A methane molecule lands on an initially empty 100 nm × 100 nm cell of graphite at 80 K. It should leave at a random moment, at rate $k$, set here by an assumed desorption energy of 0.15 eV. The simulation advances in leaps of length $\tau$: arrivals and departures are Poisson numbers, with the departure rate frozen at its value when the leap begins. The plotted moments neglect negative populations, which are very rare here.

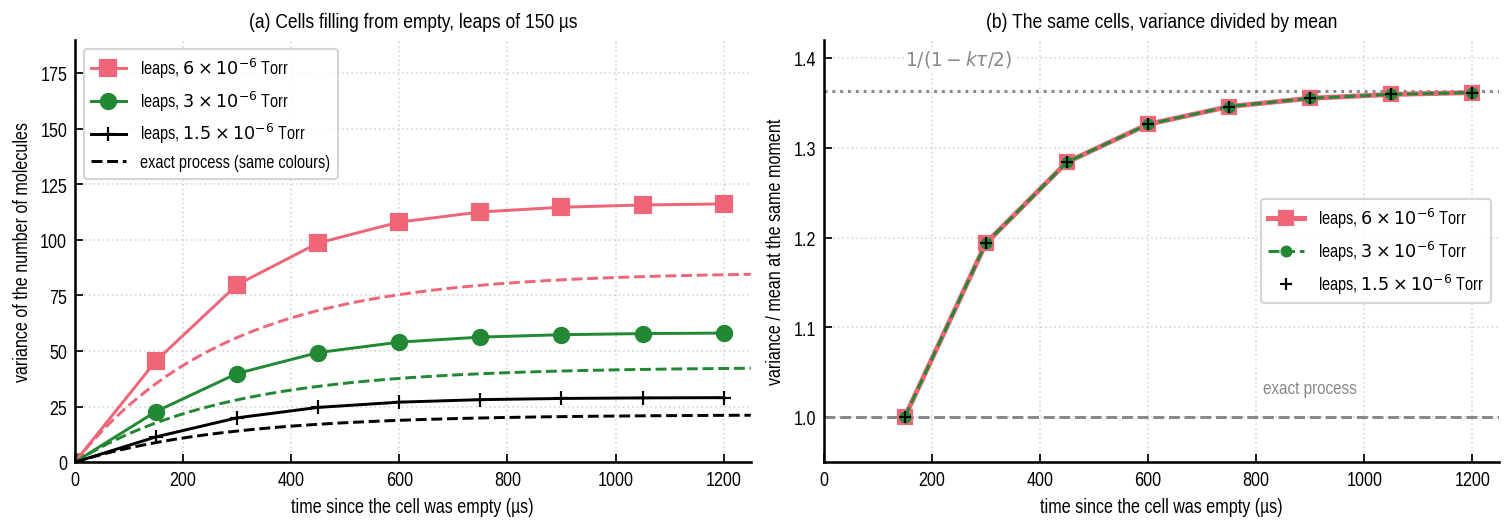

**Panel (b), first marker.** Our molecule has arrived during the first leap. The cell began empty, so the frozen departure rate is zero and nobody can leave. The count consists of Poisson arrivals alone, and its variance equals its mean.

**Panel (a), salmon, same moment.** The square nevertheless lies above its dashed curve. Both variances equal their means here, so read them as numbers of molecules. The gap, divided by the square's height, is the share of arrivals that should already have left: between a fifth and a quarter.

**Panel (b), second marker.** Now our molecule may leave. A Poisson number with mean $k\tau n$, for $n$ molecules, is the sum of $n$ independent Poisson numbers with mean $k\tau$. Our molecule can therefore be charged with two departures, the second at a neighbour's expense. If each could leave only once, with probability $k\tau$, this marker would stay level with the first.

**Panel (b), dotted line.** Read its height $R$. Then $k\tau=2(1-1/R)\approx0.53$, which gives a mean lifetime $1/k$ of about 280 µs. The chance of being charged at least twice in one leap is $1-e^{-k\tau}(1+k\tau)$, about one in ten.

**Panel (b), any stack of three symbols.** Pressure changes how many molecules arrive, but not how each one is treated. Mean and variance scale together, so diluting the gas leaves this error in place; shortening the leap reduces it.